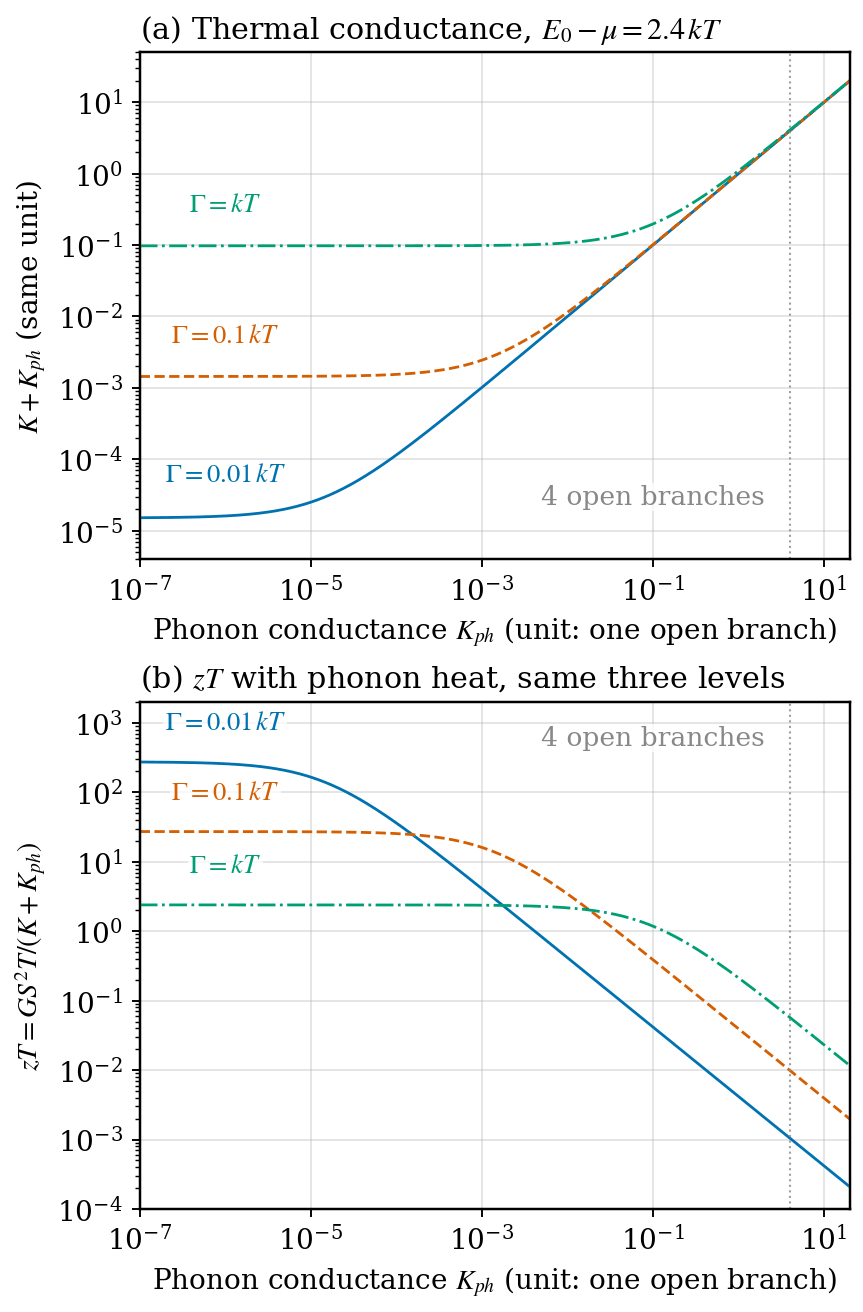

**Leilani:** We have one electronic level between two reservoirs, treated with noninteracting electrons and a Lorentzian transmission of width $\Gamma$. I'd use the narrowest level, blue, only up to its bend in (a). There the phonon conductance $K_{ph}$ equals the electronic one, $K$. Beyond that, phonons carry most of the heat, so I'd change to orange.

**Emre:** I'd keep blue well past the bend. Find the $K_{ph}$ where the blue sum in (a) is twice its floor, then go straight down to (b). Blue has lost half its $zT$ there, but how far below it is orange?

**Leilani:** About a factor of five. All right, blue stays. What decides when to change?

**Emre:** Go on to where blue and orange cross in (b), and take that $K_{ph}$ back up to (a). How far apart are the two curves there?

**Leilani:** Roughly one decade. Orange has hardly left its floor, while blue has climbed to about ten times its own.

**Emre:** So orange loses about ten times as much heat. To tie in $zT$, it must also have about ten times the power factor $GS^2$, where $G$ is the electrical conductance and $S$ the Seebeck coefficient.

**Leilani:** The right side of (b) can check that. All the sums in (a) have merged there, so only $GS^2$ separates the curves. Blue and orange run parallel, about a decade apart. It fits.

**Emre:** And the floors in (a) give the other half of the trade. Ten times the width costs about a hundred times the electronic heat.

**Leilani:** Because the current comes through the peak, whose area grows as $\Gamma$, while the heat $K$ comes from the Lorentzian tails, which grow as $\Gamma^2$. For narrow levels at this fixed position, then,

$$zT \propto \frac{\Gamma}{c\,\Gamma^2 + K_{ph}},$$

with $c\,\Gamma^2 = K$. Setting the derivative with respect to $\Gamma$ to zero gives $c\,\Gamma^2 = K_{ph}$.

**Emre:** That's your bend.

**Leilani:** With the opposite meaning! At the bend, blue isn't due for replacement; it has the best width for that leakage. The best narrow level is one that has already lost half its phonon-free $zT$.

**Emre:** So the choice goes like this: blue to the left of its crossing with orange, orange from there to its crossing with green, and green beyond. The last step only roughly follows your formula, since $\Gamma = kT$ is no longer narrow.

**Leilani:** And at the dotted line, with four phonon branches fully open?

**Emre:** Green wins, and the order of the three is exactly reversed from the left edge. But read its height: $zT$ is only about 0.06. To make blue the right choice, you'd have to get to the left of its crossing with orange, by blocking phonons until less than about 0.00015 of one branch's conductance remained.